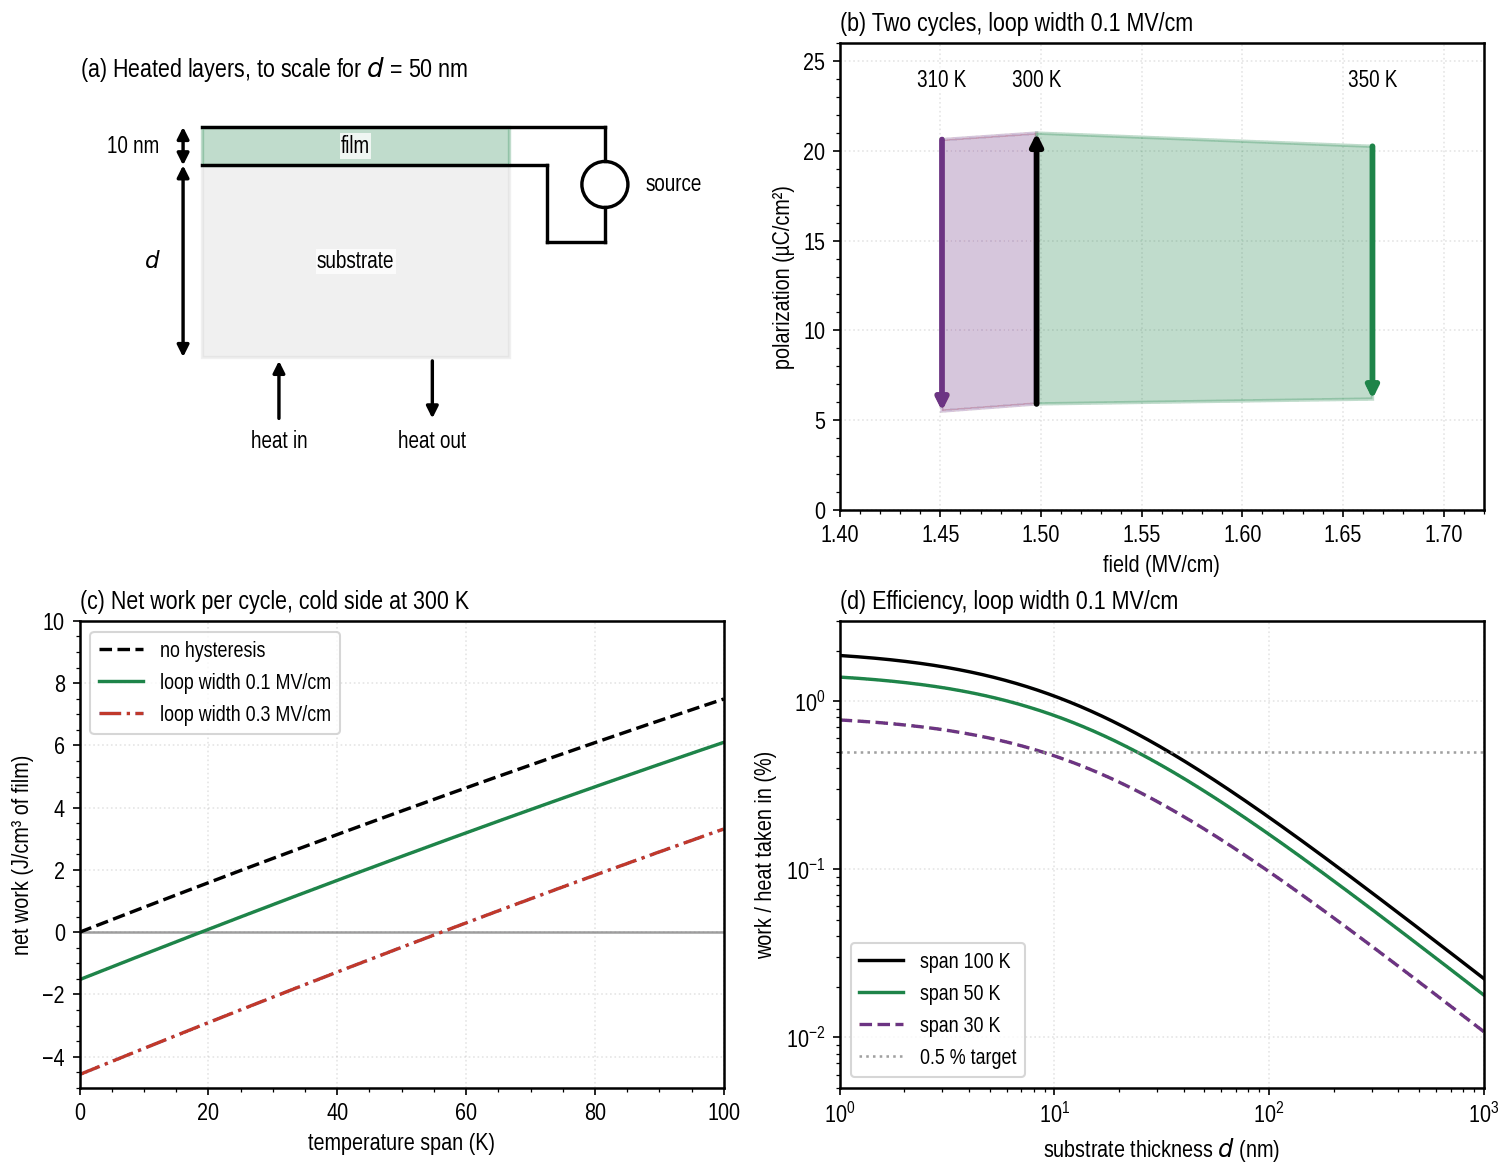

**Problem.** A pyroelectric film of thickness $t$ is cycled without regeneration between $T_1$ and $T_1+\Delta T$, across a field-induced first-order transition. How much substrate, of thickness $d$, may be heated with it if the efficiency must reach $\eta$? The curves come from a mean-field free energy with chosen parameters, roughly in the regime of antiferroelectric-like zirconia; they are not fitted to a particular film.

**Work.** Let $\Delta P$ and $\Delta s$ be the jumps in polarization and entropy per volume, both counted positive, and $E_t(T)$ the equilibrium transition field. Equal free energies along the transition line give

$$m\equiv\frac{dE_t}{dT}=\frac{\Delta s}{\Delta P}.$$

The reversible work per film volume is $\int\Delta s\,dT$. A loop of width $W$, centred on $E_t$, makes the film charge at $E_t+W/2$ and discharge at $E_t-W/2$, which costs about $W\Delta P$ per cycle. With the jumps held at their 300 K values,

$$w\simeq\Delta s\,\Delta T-W\Delta P=\Delta s\,(\Delta T-\Delta T_0),\qquad \Delta T_0=\frac{W}{m}. \tag{1}$$

The loop therefore acts as a fixed deduction from the temperature span. Panel (b) shows the sign change. The 310 K discharge lies to the left of the 300 K charging stroke, so that cycle consumes work. The 350 K discharge lies to its right, and that cycle delivers work.

**Heat.** Give film and substrate the same heat capacity per volume, $c$. Per film volume, the heat taken in is

$$q\simeq c\,\Delta T\left(1+\frac dt\right)+(T_1+\Delta T)\,\Delta s. \tag{2}$$

Two smaller terms are dropped: the change of polarization entropy within the polar phase, and the half of the loop loss that is released on the hot plateau.

**Result.** Setting $w/q=\eta$ and solving for the thickness gives

$$\boxed{\frac dt\simeq\frac{\Delta s}{c}\left[\frac1\eta-1-\frac{T_1+\Delta T_0/\eta}{\Delta T}\right]-1} \tag{3}$$

A negative result means that even the bare film misses the target.

The numerator $T_1+\Delta T_0/\eta$ compares two penalties. $T_1$ comes from the latent heat, and $\Delta T_0/\eta$ from hysteresis. At a low target efficiency the second is greatly magnified.

**Test of the work formula.** The model has $m=5.29$ kV/(cm K) at 300 K. Equation (1) then puts break-even at 18.9 K for $W=0.1$ MV/cm and at 56.7 K for $W=0.3$ MV/cm. Compare these with the places where the green and red curves in panel (c) cross the grey zero line. The near-constant vertical separation of the curves is the loop cost $W\Delta P$.

**Test of the thickness formula.** Take $t=10$ nm, $T_1=300$ K, $\Delta s=80.7$ mJ/(cm³ K) and $c=2.7$ J/(cm³ K), so that $\Delta s/c=0.0299$. For $\eta=0.005$ and $W=0.1$ MV/cm, the numerator in (3) is $300+3780=4080$ K: hysteresis weighs more than twelve times as much as latent heat. The predicted limits are:

| Span | $d$ from (3) |
|---|---:|
| 30 K | 9 nm |
| 50 K | 25 nm |
| 100 K | 37 nm |

Now follow the dotted target line in panel (d). The purple and green crossings agree with the first two predictions to within about a nanometre. The black crossing lies slightly to the left of its prediction.

Panel (c) supplies the correction. Read the dashed curve at its right-hand end and divide by 100 K. This gives the mean entropy jump over the span, which is smaller than the 300 K value because the jump shrinks on heating. Put that mean into the prefactor of (3), leaving $\Delta T_0$ unchanged, and the predicted thickness moves onto the black crossing.

**Choosing the design.** Three consequences follow for a 0.5 % target.

1. *Each film has a thickness ceiling.* Letting $\Delta T\to\infty$ in (3) leaves $d/t<0.0299\times199-1=4.95$. The 50 nm substrate drawn in panel (a) is therefore too thick for this film at any span, even without hysteresis. The falling entropy jump only lowers the ceiling.

2. *Doubling the entropy jump beats halving the loop.* At 50 K, reducing $W$ from 0.1 to 0.05 MV/cm raises the limit from 25 to 36 nm, about what a 100 K span gives with the wider loop. Doubling $\Delta s$ instead, at unchanged $\Delta P$ and $W$, raises it to 83 nm. Both changes halve $\Delta T_0$, but only the second also doubles the prefactor in (3).

3. *Thickness must be counted as a ratio.* If the film's properties and loop width stay unchanged, doubling $t$ doubles the permitted $d$.

For a 10 nm film working over 50 K, a substrate of 20 nm is a sensible choice: on the green curve it lies above the target with some margin. Electrodes must share that margin, since panel (d) counts only film and substrate. Leakage is also left out.

The choice depends on first securing the 0.1 MV/cm loop. If each phase instead survived to its stability limit, this same model would give a loop about 0.79 MV/cm wide at 300 K, and the 50 K cycle would consume work. Candidate films should therefore be screened first for a $\Delta T_0$ well below the available span. Among those that pass, choose the one with the largest $\Delta s$.